**Detailed balance and stationary distributions of three-phonon collisions**

A phonon mode λ has a wavevector q in the first Brillouin zone, a polarisation, a frequency ω > 0 and a mean occupation n > 0. A three-phonon process p joins three different modes by 1 + 2 ↔ 3, with

ω₁ + ω₂ = ω₃ and q₁ + q₂ = q₃ + G,

where G is a reciprocal lattice vector. The process is normal if G = 0 and umklapp if G ≠ 0. Read to the right it is a coalescence, read to the left a decay. Each unordered pair {1, 2} is counted once for a given mode 3. The crystal is spatially uniform, and three-phonon processes are the only collisions considered. Sums over processes are assumed to converge. In a large crystal they become integrals, and "a process of nonzero weight" then means a set of processes with nonzero total weight.

**Problem 1. The collision term**

The anharmonic coupling of process p is V a₁†a₂†a₃ + V* a₁a₂a₃†. Find the rate of change of the mean occupations from Fermi's golden rule, taking the occupations of different modes as statistically independent.

**Solution.** The ladder operators obey a|n⟩ = √n |n−1⟩ and a†|n⟩ = √(n+1) |n+1⟩. For definite occupations, the squared matrix elements are therefore

decay: |V|² (n₁+1)(n₂+1) n₃
coalescence: |V|² n₁n₂(n₃+1).

Both directions share the weight w = (2π/ħ)|V|² δ(ħω₁ + ħω₂ − ħω₃). Independence of the modes lets each n be replaced by its mean. With the abbreviations

C = n₁n₂(n₃+1), D = (n₁+1)(n₂+1)n₃,

the net coalescence rate of process p is w(C − D). A coalescence adds one phonon to mode 3 and removes one from each of modes 1 and 2. Hence

dn_λ/dt = Σ_p w_p s_pλ (C_p − D_p),

where s_pλ = +1 if λ is mode 3 of the process, −1 if λ is mode 1 or 2, and 0 otherwise.

**Problem 2. Detailed balance**

Define x = ln(1 + 1/n) for each mode. Express C/D through x, and show that the collision term vanishes for the Bose function n⁰ = 1/(exp(ħω/k_BT) − 1).

**Solution.** The definition gives n = 1/(eˣ − 1) and n + 1 = eˣ n. Thus

C = n₁n₂n₃ exp(x₃), D = n₁n₂n₃ exp(x₁ + x₂),

C/D = exp(x₃ − x₁ − x₂).

A process is balanced, C = D, exactly when x₁ + x₂ = x₃. For the Bose function x = ħω/k_BT, and energy conservation supplies this equality:

n₁⁰n₂⁰(n₃⁰+1) = (n₁⁰+1)(n₂⁰+1)n₃⁰.

Every term of the collision sum is then zero, for normal and umklapp processes alike.

**Problem 3. Balance is also necessary**

Could unbalanced processes cancel one another in the sum, so that all dn_λ/dt vanish? Decide this with the entropy S = k_B Σ_λ [(n+1) ln(n+1) − n ln n].

**Solution.** The derivative of the bracket with respect to n is ln(1 + 1/n) = x. Inserting the collision term gives

dS/dt = k_B Σ_λ x_λ dn_λ/dt = k_B Σ_p w_p (C_p − D_p)(x₃ − x₁ − x₂).

By Problem 2, C − D has the same sign as x₃ − x₁ − x₂, so no term of the last sum is negative. If all dn_λ/dt vanish, then dS/dt = 0 and each term must vanish separately. A distribution is therefore stationary if and only if

x₁ + x₂ = x₃ in every process of nonzero weight.

Unbalanced processes cannot cancel in all modes at once.

**Problem 4. The drifting distribution**

Let n = 1/(exp[(ħω − ħq·u)/k_BT] − 1) with a constant vector u such that ħω > ħq·u for every mode. When is it stationary?

**Solution.** Here x = (ħω − ħq·u)/k_BT. The frequencies cancel by energy conservation, which leaves

x₃ − x₁ − x₂ = ħ(q₁ + q₂ − q₃)·u/k_BT = ħG·u/k_BT.

In a normal process G = 0, so C = D. With normal processes only, the drifting distribution is stationary for every permitted u. In an umklapp process

C/D = exp(ħG·u/k_BT).

By Problem 3, a single umklapp process of nonzero weight with G·u ≠ 0 is enough to make the distribution non-stationary.

**Problem 5. A chemical potential**

Let n = 1/(exp[(ħω − μ)/k_BT] − 1) with the same μ ≠ 0 for all modes, below every ħω. Show that this distribution is not stationary if any process has nonzero weight, and find the sign of the change in the total phonon number N.

**Solution.** Two phonons stand on one side of the process and one on the other, so μ does not cancel:

x₃ − x₁ − x₂ = (−μ + 2μ)/k_BT = μ/k_BT, C/D = exp(μ/k_BT).

No process is balanced, and Problem 3 excludes stationarity. Each coalescence lowers N by one, so

dN/dt = −Σ_p w_p (C_p − D_p) = Σ_p w_p D_p [1 − exp(μ/k_BT)].

For μ < 0 decays prevail and N grows. For μ > 0 coalescences prevail and N falls.

**Problem 6. An allowed decay LA → TA + TA in silicon**

Treat silicon as a linear elastic cubic continuum. An LA phonon travels along [100]. It decays into two TA phonons with wavevectors in the (001) plane and displacements along [001]. Phonon 1 receives the fraction f of the energy, assumed to be 0.4. Find the directions of the two TA phonons. The compiled elastic constants (Oses 2018) are C₁₁ = 165.64 GPa and C₄₄ = 79.51 GPa. Their temperature is not stated, and the model uses them at 100 K.

**Solution.** Let ρ be the mass density. A displacement u_x(x, t) causes the stress σ_xx = C₁₁ ∂u_x/∂x that drives it, so the LA speed is v_L = √(C₁₁/ρ). A displacement u_z(x, y, t) causes the stresses σ_xz = C₄₄ ∂u_z/∂x and σ_yz = C₄₄ ∂u_z/∂y, so that

ρ ∂²u_z/∂t² = C₄₄ (∂²u_z/∂x² + ∂²u_z/∂y²).

The TA speed is thus v_T = √(C₄₄/ρ) for every direction in the plane. The density drops out of the ratio

r = v_L/v_T = √(C₁₁/C₄₄) = 1.44.

Energy conservation fixes the lengths q₁ = f r q₃ and q₂ = (1−f) r q₃. All three wavevectors are taken to be short enough for G = 0, so they form a triangle. The law of cosines gives the angles θ₁ and θ₂ to the [100] axis:

cos θ₁ = [1 + r²(2f−1)]/(2fr)
cos θ₂ = [1 − r²(2f−1)]/[2(1−f)r].

The results are θ₁ = 59.7° and θ₂ = 35.1°, on opposite sides of the axis. The decay satisfies both conservation laws.

**Problem 7. The three distributions at 100 K**

Let the LA phonon of Problem 6 have the assumed energy ħω₃ = 4 meV. Evaluate C and D at 100 K for

(a) the Bose function n⁰;
(b) a drift along [100] with the assumed speed u = 0.05 v_L;
(c) an assumed chemical potential μ = −1 meV.

The weight of the LA → TA + TA processes is assumed to be nonzero.

**Solution.** Write X = ħω₃/k_BT = 0.464. The values of x for modes 1, 2 and 3 are as follows.

(a) fX, (1−f)X, X.

(b) The drift lowers them by ħq·u/k_BT. Since ħq₃u = ħω₃u/v_L, they become
fX[1 − (u/v_L) r cos θ₁], (1−f)X[1 − (u/v_L) r cos θ₂], X[1 − u/v_L].
All three are positive.

(c) Each value in (a) is raised by |μ|/k_BT.

Inserting n = 1/(eˣ − 1) gives:

| Distribution | n₁ | n₂ | n₃ | C | D |
|---|---|---|---|---|---|
| (a) Bose | 4.90 | 3.11 | 1.69 | 41.1 | 41.1 |
| (b) drift | 5.10 | 3.34 | 1.80 | 47.8 | 47.8 |
| (c) μ < 0 | 2.84 | 2.07 | 1.27 | 13.3 | 15.0 |

In (a) coalescence and decay balance because energy is conserved. In (b) all three occupations are larger than in (a), yet the process remains balanced because G = 0. In (c) the ratio is

C/D = exp(μ/k_BT) = 0.890.

Decay of the LA phonon outweighs its re-formation from the two TA phonons, and the net process raises the phonon number. By Problem 3, no other three-phonon process can restore stationarity in (c). The Bose function is stationary under all three-phonon processes, the drifting distribution is stationary when they are all normal, and the distribution with μ ≠ 0 is not stationary.

The difference C − D passes through zero only at μ = 0, with decay prevailing for μ < 0 and coalescence for μ > 0. It is plotted against μ, without drift, for the LA → TA + TA process at 100 K, with ħω₃ = 4 meV and f = 0.4 held fixed. The vertical line marks the chemical potential of case (c).

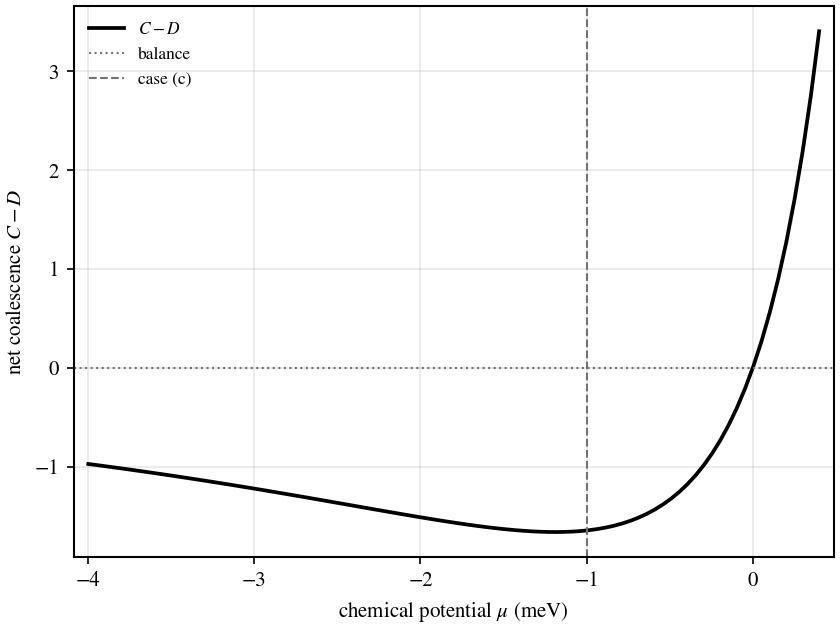

